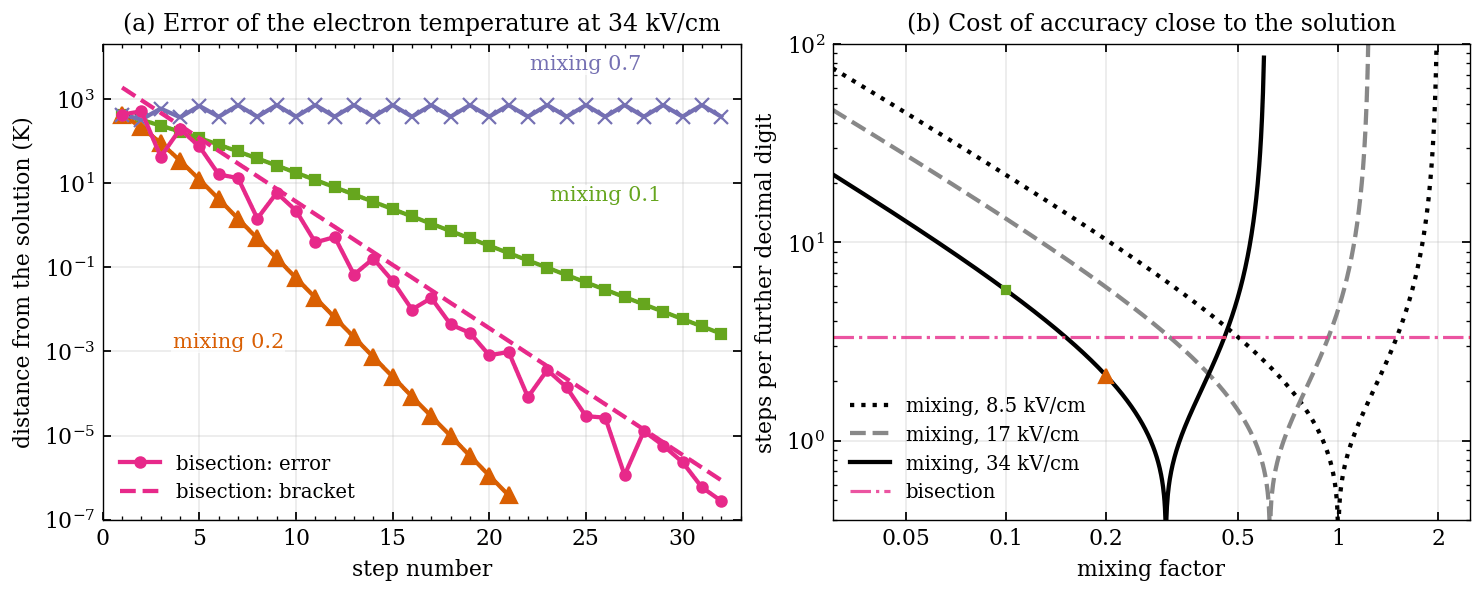

**Examiner:** We want the electron temperature in a model semiconductor under a strong field. What does one mixing step do?

**Student:** I guess a temperature $T$. It fixes the electrons' mobility, hence their heating by the field, and the energy balance returns a temperature $B$. I then move only a fraction $m$, the mixing factor, of the way from $T$ to $B$.

**Examiner:** Why not all the way?

**Student:** Hotter electrons move into states of low mobility, where the field heats them less. So a guess that is too high returns a $B$ that is too low. Near the solution, each step multiplies the error by $1-m/m_0$, where $m_0$ is the mixing factor at which the curve in panel (b) plunges.

**Examiner:** In panel (a), the crosses for mixing 0.7 never come down. What would you change?

**Student:** The starting point. It was some 400 K off. If I started much closer, 0.7 would settle.

**Examiner:** Panel (b) describes precisely that region, close to the solution. Follow the solid curve towards 0.7.

**Student:** It shoots upwards before it gets there, at about twice $m_0$. There the multiplier is $-1$: the error changes sign but doesn't shrink. With the $m_0$ I read from the dip, 0.7 gives about $-1.3$. Even a tiny error would grow by roughly a third per step. A closer start doesn't help; I need a smaller $m$.

**Examiner:** Then why don't the crosses climb for ever?

**Student:** The constant multiplier holds only for small errors. Further out, the response of $B$ changes, and the guesses end up hopping between one temperature that is too high and one that is too low. Adding the two levels of the crosses puts them about 1100 K apart.

**Examiner:** Now bisection. Why is its line in panel (b) flat?

**Student:** It halves an interval known to contain the solution, whatever the field. A decimal digit needs a factor of ten, so $1/\log_{10}2\approx3.3$ steps. The orange triangle lies below that line, the green square above it: mixing 0.2 beats bisection at 34 kV/cm, and 0.1 loses.

**Examiner:** Could one fixed mixing factor beat bisection at all three fields?

**Student:** I'd need an $m$ where all three curves lie below the flat line. But look where the falling dotted curve meets the rising solid one: just above it. To the left of that crossing the weakest field is too slow, to the right the strongest is. So no.

**Examiner:** And why does the dotted curve have its dip at 1?

**Student:** At 8.5 kV/cm hardly any electrons have reached the low-mobility states. The mobility barely depends on my guess, so neither does $B$. Near the solution, one full step lands almost exactly on it.

Time and hardware: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
